Ornstein-Zernike correlations below Tc: a wrong attempt and its correction

Problem

A real scalar order parameter m(x) in d dimensions has the weight exp(−F/kT), where k is Boltzmann's constant and

F = ∫ dᵈx [f(m) + (c/2)(∇m)² − hm],  f(m) = (r/2)m² + (u/4)m⁴.

Here r = a(T − Tc)/Tc with positive constants a, u and c, so Tc is defined as the zero of r. Use the Gaussian approximation: write m = m₀ + φ, with m₀ one uniform minimum of F at h = 0, and keep terms up to second order in φ. All results rest on this premise and on an infinite volume.

Find G(x) = ⟨φ(x)φ(0)⟩ at h = 0 and its transform Ĝ(q) = ∫ dᵈx exp(−iq·x) G(x). Outside scalar products, x and q denote magnitudes in the results. Compare the correlation lengths ξ₊ above Tc and ξ₋ below Tc at equal |r|, and evaluate G for a chain magnet, d = 1.

1. The attempt (wrong)

(W1) Below Tc, f′(m₀) = 0 gives the minima m₀² = |r|/u.

(W2) Above Tc a fluctuation costs the energy density (r/2)φ² + (c/2)(∇φ)². Below Tc the cost must again be positive, so replace r by |r|.

(W3) Equipartition gives Ĝ(q) = kT/(|r| + cq²).

(W4) Hence ξ₋ = √(c/|r|) and ξ₊/ξ₋ = 1. For the chain,

G(x) = [kT/(2√(c|r|))] exp(−x√(|r|/c)).  (wrong)

2. The symptom

A small uniform field adds −h∫ dᵈx φ to F. The fluctuation-response theorem then ties the susceptibility χ = ∂⟨m⟩/∂h at h = 0 to the correlations:

χ = (1/kT) ∫ dᵈx G(x) = Ĝ(0)/kT.  (1)

Under a Gaussian weight the mean sits at the minimum of F, so χ also follows from the equation of state h = f′(m). Below Tc,

h = rm + um³ = um(m − m₀)(m + m₀).

To first order in m − m₀ this is h = 2um₀²(m − m₀), so

χ = 1/(2|r|).  (2)

Line (W3) gives Ĝ(0)/kT = 1/|r|, twice this value. The attempt therefore violates (1).

3. The faulty line

The fault is in (W2). The quantity |r| is the magnitude of the curvature of f at m = 0, which is a maximum below Tc. The curvature must be taken at m₀:

f(m₀ + φ) = f(m₀) + ½(r + 3um₀²)φ² + um₀φ³ + (u/4)φ⁴.

Below Tc the quartic term of f contributes 3um₀² = 3|r| to the curvature and the quadratic term contributes −|r|. Above Tc, m₀ = 0. With κ = f″(m₀),

κ = r for T > Tc,  κ = 2|r| for T < Tc.  (3)

4. The mended derivation

In a periodic volume V put φ(x) = V^(−1/2) Σ φ_q exp(iq·x). The quadratic part of F becomes ½ Σ (κ + cq²)|φ_q|², with both sums over all wave vectors. Equipartition gives

Ĝ(q) = ⟨|φ_q|²⟩ = kT/[c(q² + ξ⁻²)],  ξ = √(c/κ).  (4)

By (3),

ξ₊ = √(c/r),  ξ₋ = √(c/(2|r|)),  ξ₊/ξ₋ = √2.  (5)

Define the exponents by ξ ∝ |T − Tc|^(−ν) and, at Tc, Ĝ ∝ q^(η−2). Then ν = 1/2 and η = 0. The wrong attempt has the same exponents, so checking them does not reveal the slip.

To invert (4) for V → ∞, write 1/(q² + ξ⁻²) as the integral of exp[−s(q² + ξ⁻²)] over s from 0 to ∞. Each of the d Gaussian wave-vector integrals supplies a factor (4πs)^(−1/2), and

G(x) = (kT/c) ∫₀^∞ ds (4πs)^(−d/2) exp[−s/ξ² − x²/(4s)].

Substitute s = (ξx/2)exp(w). The modified Bessel function K_n(z) equals ½∫ dw exp(−nw − z cosh w), taken over the real line, so for x > 0

G(x) = (kT/c)(2π)^(−d/2) (ξx)^(1−d/2) K_(d/2−1)(x/ξ).  (6)

For x ≫ ξ, the form K_n(z) ≈ √(π/(2z)) exp(−z) gives

G ≈ (kT/(2c)) (2π)^((1−d)/2) ξ^((3−d)/2) x^(−(d−1)/2) exp(−x/ξ).

For x ≪ ξ and d > 2, the form K_n(z) ≈ ½Γ(n)(2/z)ⁿ gives

G ≈ (kT/c) Γ(d/2 − 1) x^(2−d)/(4π^(d/2)).

For d = 2 the short-distance form is (kT/(2πc)) ln(ξ/x). For d = 1, K_(−1/2)(z) = √(π/(2z)) exp(−z), so at every distance

G(x) = (kTξ/(2c)) exp(−x/ξ).  (7)

5. Size of the error for the chain

The attempt uses √2 ξ₋ in place of ξ₋ in both the amplitude and the exponent of (7). Therefore

G_wrong(x)/G(x) = √2 exp[(1 − 1/√2) x/ξ₋].  (8)

Take a model chain magnet with dimensionless m and the assumed parameters Tc = 20 K, a = 50 meV/nm, u = 50 meV/nm and c = 100 meV·nm. The numbers describe Gaussian fluctuations about one minimum of this model. At T = 16 K, |r| = 10 meV/nm and m₀² = 0.200.

Correlation length: correct 2.24 nm, wrong 3.16 nm.
Variance G(0): correct 0.0154, wrong 0.0218.
G at x = 10 nm: correct 1.76 × 10⁻⁴, wrong 9.23 × 10⁻⁴.
Susceptibility from (1): correct 0.0500 nm/meV, wrong 0.100 nm/meV.

The slip makes the correlation length and the variance too large by 41.4 % and doubles the susceptibility, whatever the parameters. By (8) the error factor in G grows exponentially with distance, reaching 5.24 at x = 10 nm in this model.

The correct G(x) of (7) is compared with the wrong result (W4) on a logarithmic scale, for the chain at T = 16 K with |r| = 10 meV/nm and c = 100 meV·nm. Both are straight lines, but the wrong one starts a factor √2 higher and falls more slowly, with the decay length 3.16 nm in place of ξ₋ = 2.24 nm. The gap between them therefore widens steadily with distance, as (8) states.

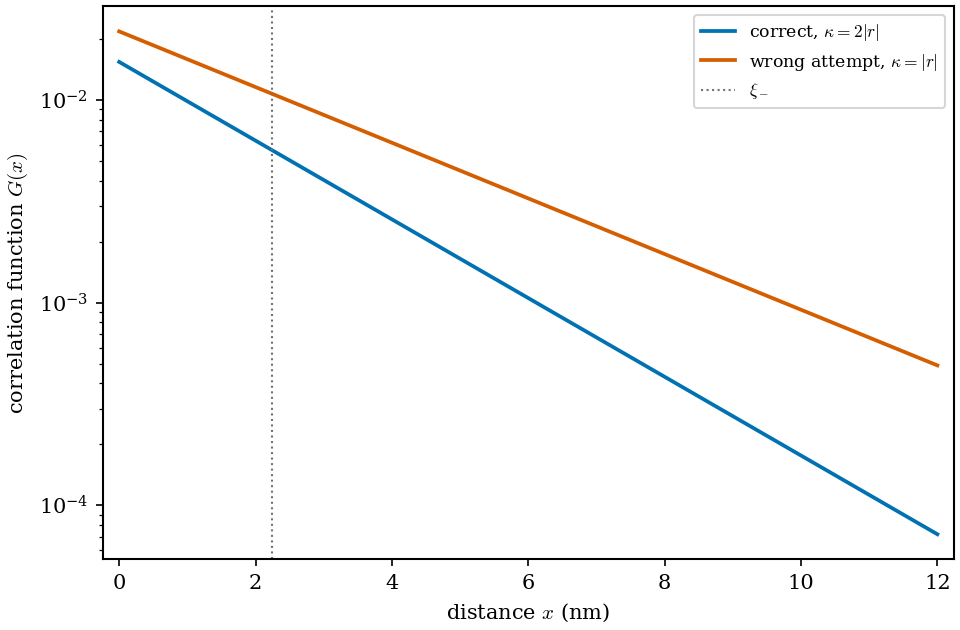

